# Silicon under electron irradiation: how energy transfer and threshold respond

**Question.** Electrons of kinetic energy $E=$ 1 MeV strike silicon. One condition is changed at a time:

- A: the beam energy falls to 0.2 MeV.
- B: a germanium atom occupies the struck site.
- C: the displacement energy $T_d$, a model parameter, rises from an assumed 20 eV to an assumed 22 eV.
- D: protons of the same energy replace the electrons.

In which direction, and by how much, do the maximum transfer $T_{\max}$ and the threshold beam energy $E_{th}$ move?

**Premises.** The collision is elastic, and the struck atom, of mass $M$, is free and at rest. It is displaced if it receives $T\ge T_d$.  The atomic masses are 28.085 amu for Si and 72.630 amu for Ge. The projectile has mass $M_1$, with $M_1=m$ for an electron.

**Result under comment.**

$$T=T_{\max}\sin^2\frac{\theta}{2}$$

$$T_{\max}=\frac{4M_1M}{(M_1+M)^2}E\ \text{(slow ions)},\qquad T_{\max}=\frac{2E(E+2mc^2)}{Mc^2}\ \text{(electrons)}$$

$$E_{th}=mc^2\left[\sqrt{1+u}-1\right],\qquad u=\frac{MT_d}{2m^2c^2}\ \text{(electrons)}$$

## Comments on the formulas

**Beside $\sin^2(\theta/2)$: which angle?** $\theta$ is the deflection in the centre-of-mass frame. There the atom has momentum $q$ and energy $\varepsilon=\sqrt{q^2c^2+M^2c^4}$ before and after the collision. The Lorentz transformation back to the laboratory gives it the final energy $(\varepsilon^2-q^2c^2\cos\theta)/(Mc^2)$. Subtracting $Mc^2$ leaves

$$T=\frac{q^2(1-\cos\theta)}{M}=\frac{2q^2}{M}\sin^2\frac{\theta}{2},$$

so $T_{\max}=2q^2/M$, reached at $\theta=\pi$.

**Beside the two forms of $T_{\max}$: one expression gives both.** The projectile momentum obeys $p^2c^2=E(E+2M_1c^2)$. The total energy $W$ in the centre-of-mass frame obeys

$$W^2=(E+M_1c^2+Mc^2)^2-p^2c^2=(M_1+M)^2c^4+2Mc^2E.$$

With $q=Mpc^2/W$ this gives

$$T_{\max}=\frac{2Mc^2E(E+2M_1c^2)}{(M_1+M)^2c^4+2Mc^2E}.$$

The ion form follows for $E\ll M_1c^2$, and the electron form for $m\ll M$ and $E\ll Mc^2$. For the initial beam on silicon the electron form exceeds the full expression by 0.012 %.

**Beside $E_{th}$: how steep is it?** Setting $T_{\max}=T_d$ gives $E^2+2mc^2E-MT_dc^2/2=0$, whose positive root is $E_{th}$. Its logarithmic slope is

$$\frac{d\ln E_{th}}{d\ln u}=\frac12\left(1+\frac{1}{\sqrt{1+u}}\right),$$

which lies between $1/2$ and $1$. Multiplying $u$ by $k>1$ therefore multiplies $E_{th}$ by a factor between $\sqrt k$ and $k$.

**Starting values.** $T_{\max}=$ 155 eV, $u=$ 1.00 and $E_{th}=$ 0.212 MeV.

## Comments on the changes

**A. Lower beam energy.**

*Reasoning.* $E$ falls by a factor of 5, while $E+2mc^2$ falls by less. $T_{\max}$ must drop by a factor between 5 and 25. $E_{th}$ does not contain the beam energy and stays.

*Calculation.* The factor is 8.27, which leaves $T_{\max}=$ 18.7 eV. This is below $T_d$, so single collisions no longer displace silicon atoms in the model.

**B. Germanium at the struck site, with $T_d$ assumed unchanged.**

*Reasoning.* $T_{\max}\propto 1/M$ falls. $u\propto M$ grows by $k=$ 2.59, so $E_{th}$ rises by a factor between 1.61 and 2.59.

*Calculation.* $T_{\max}=$ 59.8 eV. The threshold rises by a factor of 2.16 to 0.457 MeV. The initial beam still exceeds it.

Change B, germanium in place of silicon at the struck site, is shown here through the maximum transfer from electrons as a function of beam energy, with $T_d$ held at 20 eV for both atoms. The germanium curve lies below the silicon curve by the same factor at every energy, so it reaches $T_d$ only at 0.457 MeV instead of 0.212 MeV.

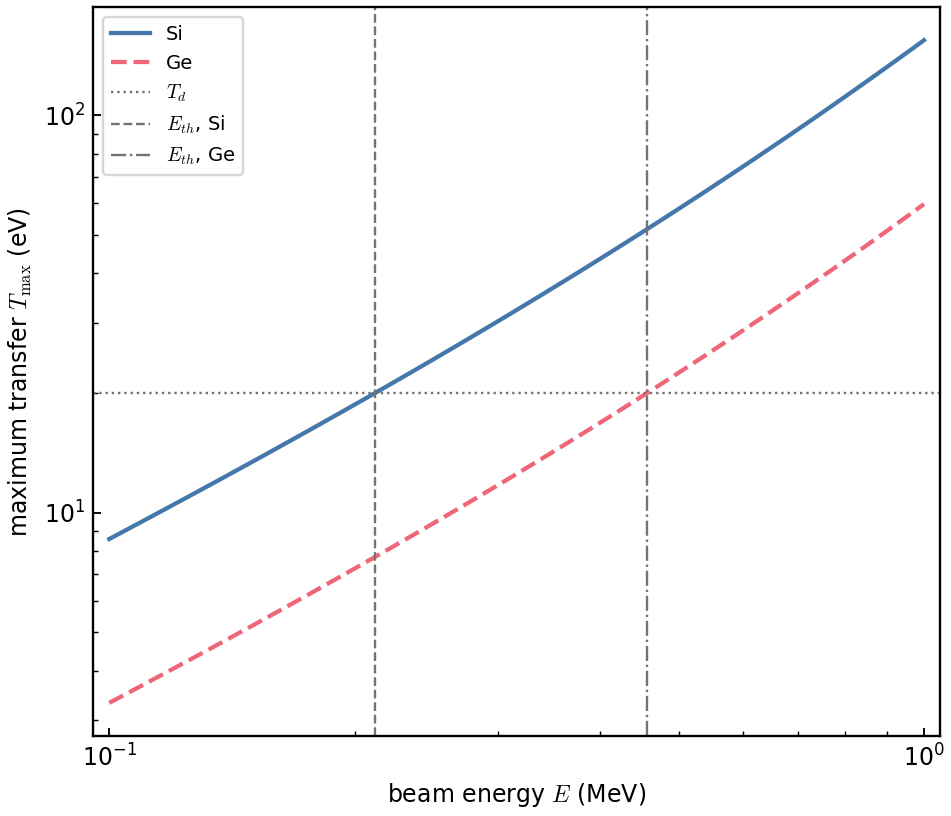

**C. Higher displacement energy.**

*Reasoning.* $T_{\max}$ is pure kinematics and stays. $E_{th}$ rises by a smaller percentage than $T_d$; the slope predicts 8.5 %. The smallest displacing angle, given by $\sin^2(\theta_{\min}/2)=T_d/T_{\max}$, also grows.

*Calculation.* $E_{th}$ rises by 8.4 % to 0.230 MeV, and $\theta_{\min}$ goes from 42.2° to 44.3°.

**D. Protons instead of electrons.**

*Reasoning.* At equal $E$, $p^2$ is larger by a factor of 929, while $W^2$ grows by a factor of 1.07. Since $T_{\max}=2Mc^4p^2/W^2$, the transfer rises by the quotient. The electron's fraction $T_{\max}/E$ shrinks as $E$ falls, whereas the slow proton's fraction is constant. The proton therefore reaches $T_d$ at a lower energy.

*Calculation.* The ion form gives a fraction of 0.134 and $T_{\max}=$ 134 keV. The threshold $T_d(M_1+M)^2/(4M_1M)$ is 150 eV, compared with 212 keV for electrons.